Mean first-passage time under stochastic resetting

Conventions

A search starts at time zero from a fixed state and ends when it first reaches a target. Without resetting it takes a random time τ > 0, the bare first-passage time. The value τ = ∞ is allowed, provided that the probability of a finite τ is not zero. Angle brackets denote averages. For s > 0 define

F(s) = ⟨exp(−sτ)⟩ = ∫₀^∞ f(t) exp(−st) dt.

The integral form applies when τ has a density f, and searches that never end contribute zero. Hence 0 < F(s) < 1.

Resetting rests on three premises. The resets form a Poisson process of constant rate r, independent of the search. A reset takes no time. A reset restores the initial state completely, so that successive attempts are independent and identically distributed.

T_r denotes the mean time from the start to the first arrival, with all failed attempts included. The coefficient of variation of a random time is its standard deviation divided by its mean.

Problem 1. The mean time from one attempt

Express T_r through F, and find the mean number of resets before arrival.

Solution.

The transform as a probability. An attempt that needs the time τ succeeds if no reset falls within τ, which has probability exp(−rτ). Averaged over τ, the probability of success is F(r). The Laplace transform is thus evaluated at the resetting rate itself.

The length of an attempt. An attempt ends at arrival or at a reset, whichever comes first. For fixed τ it is still running at a time t < τ with probability exp(−rt), so its mean length is

∫₀^τ exp(−rt) dt = [1 − exp(−rτ)]/r.

The average over τ is [1 − F(r)]/r.

Which independence is needed. The length of an attempt and its outcome may be correlated. The sum over attempts needs a different fact: attempt n takes place if the n − 1 earlier ones have failed, and this event, of probability [1 − F(r)]ⁿ⁻¹, is independent of the length of attempt n. The mean length can therefore be taken out of the sum. The geometric series that remains gives 1/F(r), the mean number of attempts, and

T_r = [1 − F(r)]/[r F(r)].   (1)

Two consequences. The mean number of resets is one less than the mean number of attempts, 1/F(r) − 1 = r T_r. Since F(r) > 0, the time T_r is finite for every r > 0, even if the bare mean is infinite.

Problem 2. Weak resetting

Let the bare moments m₁ = ⟨τ⟩ and m₂ = ⟨τ²⟩ be finite, and let c be the bare coefficient of variation, c² = m₂/m₁² − 1. When does a small rate shorten the search? Does the answer settle the question for all rates?

Solution.

The order to keep. Equation (1) divides by r, so the first order of T_r needs the second order of F:

F(r) = 1 − m₁r + m₂r²/2 + o(r²).

Then T_r = (m₁ − m₂r/2)(1 + m₁r) + o(r), that is,

T_r = m₁ + (r m₁²/2)(1 − c²) + o(r).   (2)

Sufficiently weak resetting shortens the search if c > 1 and lengthens it if c < 1. For c = 1 this order does not decide. The exponential distribution with rate λ has c = 1 and F(r) = λ/(λ + r), and (1) gives T_r = 1/λ at every resetting rate.

Why the spread enters. To first order in r a search is interrupted with probability r m₁. The interrupted searches are weighted by their length τ, and the interruption falls uniformly within that length. The mean remaining time that is discarded is therefore ⟨τ · τ/2⟩/⟨τ⟩ = m₂/(2m₁). It is replaced by a fresh search of mean m₁. The net change, r m₁[m₁ − m₂/(2m₁)], is the linear term of (2).

What the criterion leaves open. Let τ equal t₀ or 9t₀, each with probability 1/2. The mean is 5t₀ and the standard deviation is 4t₀, so c = 4/5 and weak resetting does harm. At r = 1/t₀, however, F = [exp(−1) + exp(−9)]/2, and (1) gives T_r = 4.43 t₀, which is below the bare mean. The condition c > 1 is sufficient for some rate to help, but it is not necessary.

Problem 3. Fluctuations at the optimum

Let c_r be the coefficient of variation of the total search time with resetting. Show that c_r = 1 at an optimal rate r* > 0.

Solution.

The whole distribution. Let G(s) be the Laplace transform of the distribution of the total time, and split the average according to the outcome of the first attempt. Success contributes ⟨exp(−sτ) exp(−rτ)⟩ = F(r + s). A reset at a time t < τ contributes the factor exp(−st), multiplied by G(s) for the independent search that follows. Because

⟨∫₀^τ r exp(−(r + s)t) dt⟩ = r[1 − F(r + s)]/(r + s),

the renewal equation is G(s) = F(r + s) + G(s) r[1 − F(r + s)]/(r + s). Its solution is

G(s) = (r + s)F(r + s)/[s + rF(r + s)].   (3)

The second moment. For r > 0 the function F(r + s) is analytic near s = 0, so (3) can be expanded without any condition on the bare moments. With M₂ the second moment of the total time,

[1 − G(s)]/s = [1 − F(r + s)]/[s + rF(r + s)] = T_r − sM₂/2 + O(s²).

The value at s = 0 reproduces (1). The first derivative gives

M₂ = 2(1 − F + rF′)/(rF)²,

where F and its derivative F′ are taken at r.

The slope at any rate. Differentiating (1) gives dT_r/dr = −[F(1 − F) + rF′]/(rF)². The combination T_r² − M₂/2 reduces to the same expression. With c_r² = M₂/T_r² − 1 this means

dT_r/dr = (T_r²/2)(1 − c_r²).   (4)

At a minimum with r* > 0 the slope vanishes, and c_r = 1.

Which coefficient equals 1. The bare c does not depend on r. It is the coefficient c_r of the process with resetting that takes the value 1, and by (4) it does so at every stationary point. In the two-valued example of Problem 2, T_r first rises above m₁ and later falls below it, so there is a local maximum at which c_r = 1 as well. A minimum at the boundary r = 0 need not have zero slope, and (4) imposes no such condition there.

Problem 4. The bare transform for drift and diffusion

A particle moves on the half-line x > 0 according to the overdamped Langevin equation

dx = −v dt + √(2D) dW.

Here W is a standard Wiener process, D > 0 and v are constants, and v > 0 means drift toward the absorbing target at x = 0. The particle starts at x₀ > 0, and resets return it there. Find F and c.

Solution.

An equation in the starting point. Let u(x) be ⟨exp(−sτ)⟩ for a start at x. The motion is Markovian, so after a short step u(x) = exp(−s dt)⟨u(x + dx)⟩. Using ⟨dx⟩ = −v dt and ⟨dx²⟩ = 2D dt to first order in dt gives the backward equation

D d²u/dx² − v du/dx = s u.

The choice of root. A start on the target has τ = 0, so u(0) = 1. The trial solution exp(−kx) requires Dk² + vk = s. For s > 0 the two roots have opposite signs, and the bound u ≤ 1 selects the positive one, k = [√(v² + 4Ds) − v]/(2D).

The factor 2 in the Péclet number. Define the diffusion time and the Péclet number by

t_D = x₀²/D,   Pe = v x₀/(2D).

With this convention u(x₀) becomes

F(s) = exp[Pe − √(Pe² + s t_D)].   (5)

Moments without the density. For Pe > 0,

ln F = −s t_D/(2Pe) + s² t_D²/(8Pe³) + O(s³).

Comparison with the cumulant expansion ln F = −m₁s + σ²s²/2 + O(s³), where σ² is the variance, gives

m₁ = t_D/(2Pe) = x₀/v,   σ² = t_D²/(4Pe³),   c² = 1/Pe.   (6)

By (2), weak resetting helps for 0 < Pe < 1 and does harm for Pe > 1.

Zero and reversed drift. For Pe = 0, F tends to 1 as s → 0, so arrival has probability 1, but (1 − F)/s diverges, so the mean is infinite. For Pe < 0, F tends to exp(−2|Pe|) < 1, which is the probability of arriving at all. Equation (2) does not apply in these two cases, whereas (1) does.

Problem 5. Diffusion without drift

Find the optimal rate and the least mean time for Pe = 0.

Solution.

One variable. Put z = x₀√(r/D), the starting distance in units of the diffusion length √(D/r). Equation (5) gives F(r) = exp(−z), and (1) becomes

T_r = [exp(x₀√(r/D)) − 1]/r = t_D [exp(z) − 1]/z².   (7)

Why a minimum exists. As r → 0 the mean time diverges as √(t_D/r). As r → ∞ it diverges because the number of attempts, exp(z), grows faster than z². Setting the derivative of (7) to zero gives z exp(z) = 2[exp(z) − 1], or

z = 2[1 − exp(−z)].   (8)

The root to keep. The root z = 0 is discarded because T_r diverges there. The function 2[1 − exp(−z)] − z is strictly concave, leaves zero with slope 1 and is negative at z = 2. It therefore has a single positive root, z* = 1.594. At this root exp(z*) − 1 = z*/(2 − z*), so the optimal rate and the least mean time T* are

r* = z*² D/x₀² = 2.540 D/x₀²,

T* = t_D/[z*(2 − z*)] = 1.544 x₀²/D.

At the optimum an attempt succeeds with probability 0.203, and the mean number of resets is 3.92, whatever the values of x₀ and D.

Problem 6. The threshold at all rates

Problem 2 leaves open whether a finite rate can help when Pe ≥ 1. Decide this, and find the optimum for Pe < 1.

Solution.

Removing the square root. Put q = √(Pe² + r t_D) − Pe, which reduces to z for Pe = 0. Then r t_D = q(q + 2Pe) and F(r) = exp(−q), so

T_r = t_D [exp(q) − 1]/[q(q + 2Pe)].   (9)

The variable q increases with r without bound. It starts from 0 if Pe ≥ 0 and from 2|Pe| if Pe < 0. In both cases q + 2Pe > 0 for r > 0.

A monotonic slope. The logarithmic derivative of (9) is

L(q) = d ln T_r/dq = g(q) − 1/(q + 2Pe),

g(q) = 1/[1 − exp(−q)] − 1/q.

The derivative dg/dq = 1/q² − 1/[4 sinh²(q/2)] is positive, because sinh y > y for y > 0. The term −1/(q + 2Pe) increases as well. Thus L is strictly increasing, and it tends to 1 at large q. Since g = 1/2 + q/12 + O(q³), its limit as r → 0 is (1 − 1/Pe)/2 for Pe > 0. For Pe ≤ 0 that limit is −∞.

The two regimes. For Pe ≥ 1, L is positive at all r > 0, so every resetting rate lengthens the search. For Pe < 1, L changes sign once, from negative to positive, and T_r has a single minimum. Its position q* and the optimal rate follow from

g(q*)(q* + 2Pe) = 1,   r* = q*(q* + 2Pe)/t_D,   (10)

and (9) then gives T*. For Pe = 0 the first of these equations is (8). For drift toward the target, the condition c > 1 is therefore both necessary and sufficient for resetting to help.

The two regimes that follow from the sign of L appear when the mean time (9) is plotted against the rate, both scaled with t_D, at fixed values of Pe. Each curve with Pe < 1 has a single minimum, which lies at r t_D = 2.540 for Pe = 0 and becomes shallower and moves to lower rates as Pe increases. For Pe = 1 and Pe = 2 no minimum at r > 0 is left, and T_r only rises from the bare mean t_D/(2Pe).

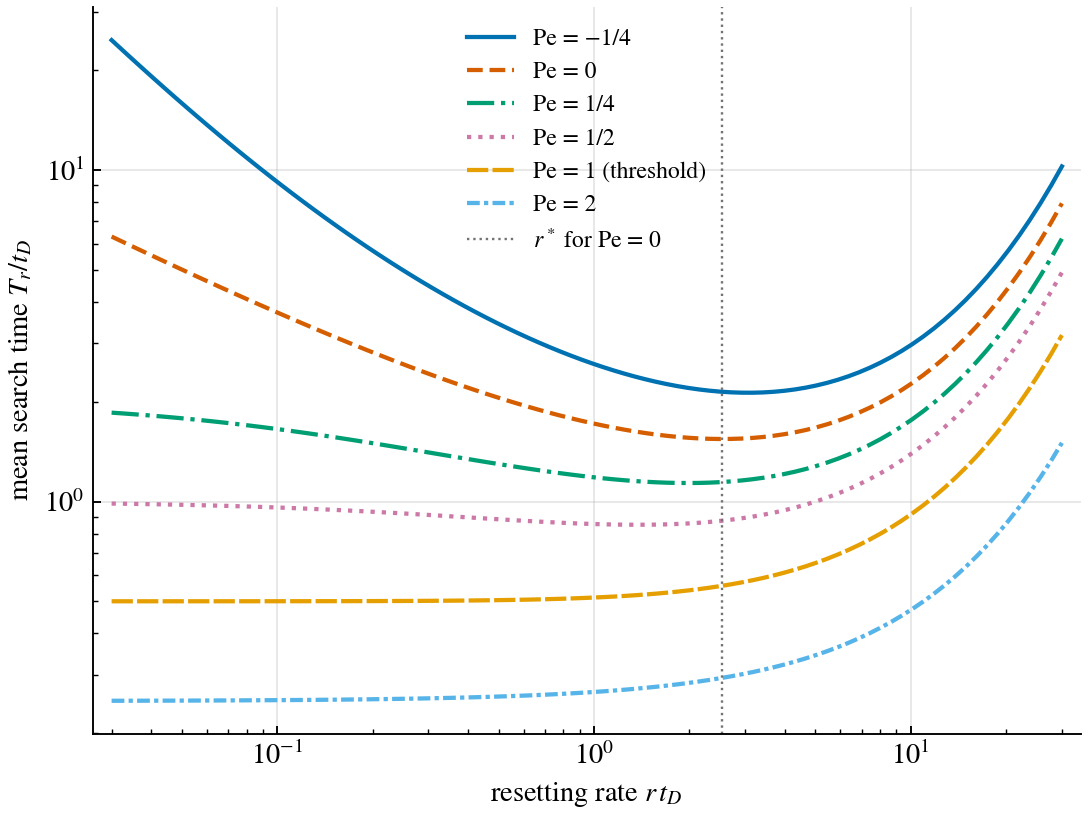

The approach to the threshold. Put δ = 1 − Pe with 0 < δ ≪ 1. To first order in δ and q, L = q/3 − δ/2, which vanishes at q* = 3δ/2. Integrating L from 0 to q* gives ln(T*/m₁). To leading order in δ,

r* ≈ 3δ/t_D,   1 − T*/m₁ ≈ 3δ²/8.

The optimal rate goes to zero linearly at the threshold, and the relative saving goes to zero quadratically.

Problem 7. A charged colloid in a uniform field

A model colloid is a sphere with an assumed radius a = 500 nm and an assumed effective charge Q of 100 elementary charges. It moves in a liquid at rest with an assumed viscosity η = 0.001 Pa s, in equilibrium at the temperature Θ = 298 K. The sphere starts at x₀ = 5000 nm from an absorbing plane, with x the distance of its centre from that plane. In the model the motion is overdamped, the Stokes friction coefficient ζ = 6πηa is independent of position, and a uniform field E normal to the plane exerts the force QE. Positive E drives the sphere toward the plane.

(a) Find the threshold field. (b) Find the best resetting rate on both sides of it. (c) Find the threshold for weak resetting if each return to x₀ takes an assumed time t_w = 5 s, during which neither absorption nor a further reset occurs.

Solution.

(a) The friction cancels. The drift velocity is v = QE/ζ, and the Einstein relation gives D = k_BΘ/ζ, with k_B the Boltzmann constant. Here D = 4.37 × 10⁻¹³ m²/s and t_D = 57.3 s. The Péclet number is

Pe = QEx₀/(2k_BΘ).

By Problem 6, resetting can help if and only if the work QEx₀ done by the field over the starting distance is less than 2k_BΘ. The threshold field is

E_c = 2k_BΘ/(Qx₀) = 103 V/m,

which corresponds to a potential difference of 0.514 mV between start and target. At fixed Q, the radius and the viscosity set the time scale t_D and leave E_c unchanged.

(b) Both sides of the threshold. Equations (6), (9) and (10) give the following values for the model.

E (V/m) | Pe | bare mean (s) | r* (1/s) | T* (s)
−25 | −0.243 | ∞ | 0.0534 | 121
0 | 0 | ∞ | 0.0443 | 88.4
25 | 0.243 | 118 | 0.0348 | 65.6
50 | 0.487 | 58.8 | 0.0245 | 49.5
200 | 1.95 | 14.7 | 0 | 14.7

Against the field. At −25 V/m the sphere without resetting reaches the plane with probability 0.615. With resetting it arrives with probability 1 and in a finite mean time.

Below the threshold. At 50 V/m the bare coefficient of variation is 1.43. Optimal resetting, on average once every 40.8 s, shortens the mean time by 16 percent and brings the coefficient of variation down to 1, as (4) requires.

Above the threshold. At 200 V/m the bare coefficient is 0.717, and the best choice is not to reset. The rate that is optimal at zero field would raise the mean time from 14.7 s to 17.3 s.

(c) Paying for the return. The pauses leave the sequence of attempts unchanged. By Problem 1 there are r T_r of them on average, so the mean time becomes T_r(1 + r t_w). By (2) and (6), for Pe > 0 its slope at r = 0 is

(m₁²/2)(1 − 1/Pe) + m₁t_w.

With m₁ = t_D/(2Pe), this slope is negative when 4(t_w/t_D)Pe² + Pe − 1 < 0, that is, when

Pe < 2/[1 + √(1 + 16 t_w/t_D)].

The bound returns to 1 for t_w = 0. For the assumed return time it is 0.785, so weak resetting shortens the search of the model colloid for fields below 80.6 V/m, compared with 103 V/m for instantaneous resets.